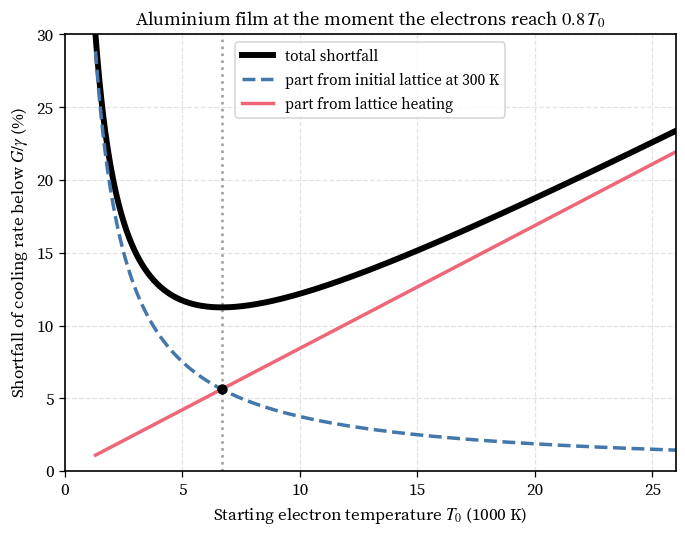

Many expect that the hotter the electrons start, the less the lattice matters, and the closer their cooling comes to the constant rate $G/\gamma$. The black curve obeys this only to the left of the dotted line.

**The rate.** In a uniform two-temperature model, electrons at $T_e$ have heat capacity $\gamma T_e$ and lose power $G(T_e-T_l)$ to a lattice at $T_l$. Dividing,

$$-\frac{dT_e}{dt}=\frac{G}{\gamma}\left(1-\frac{T_l}{T_e}\right).$$

The shortfall is therefore $T_l/T_e$, taken here at $T_e=0.8\,T_0$.

**The falling part.** The lattice's initial 300 K contributes $300\ \mathrm{K}/(0.8\,T_0)$: the blue hyperbola.

**The rising part.** The electrons store energy $\gamma T_e^2/2$, so the same fractional drop releases heat proportional to $T_0^2$. With constant lattice heat capacity, the warming also grows as $T_0^2$. Divided by $0.8\,T_0$, it gives the straight red line.

**The minimum.** The two parts have a constant product, so their sum is smallest where they are equal. Read the height of the black dot and double it: that is the bottom of the black curve.

**The hot side.** At $T_0=20\,000$ K the red line reads about 17%, a lattice warming of $0.17\times16\,000\approx2700$ K. Real aluminium would have melted; the model leaves melting out.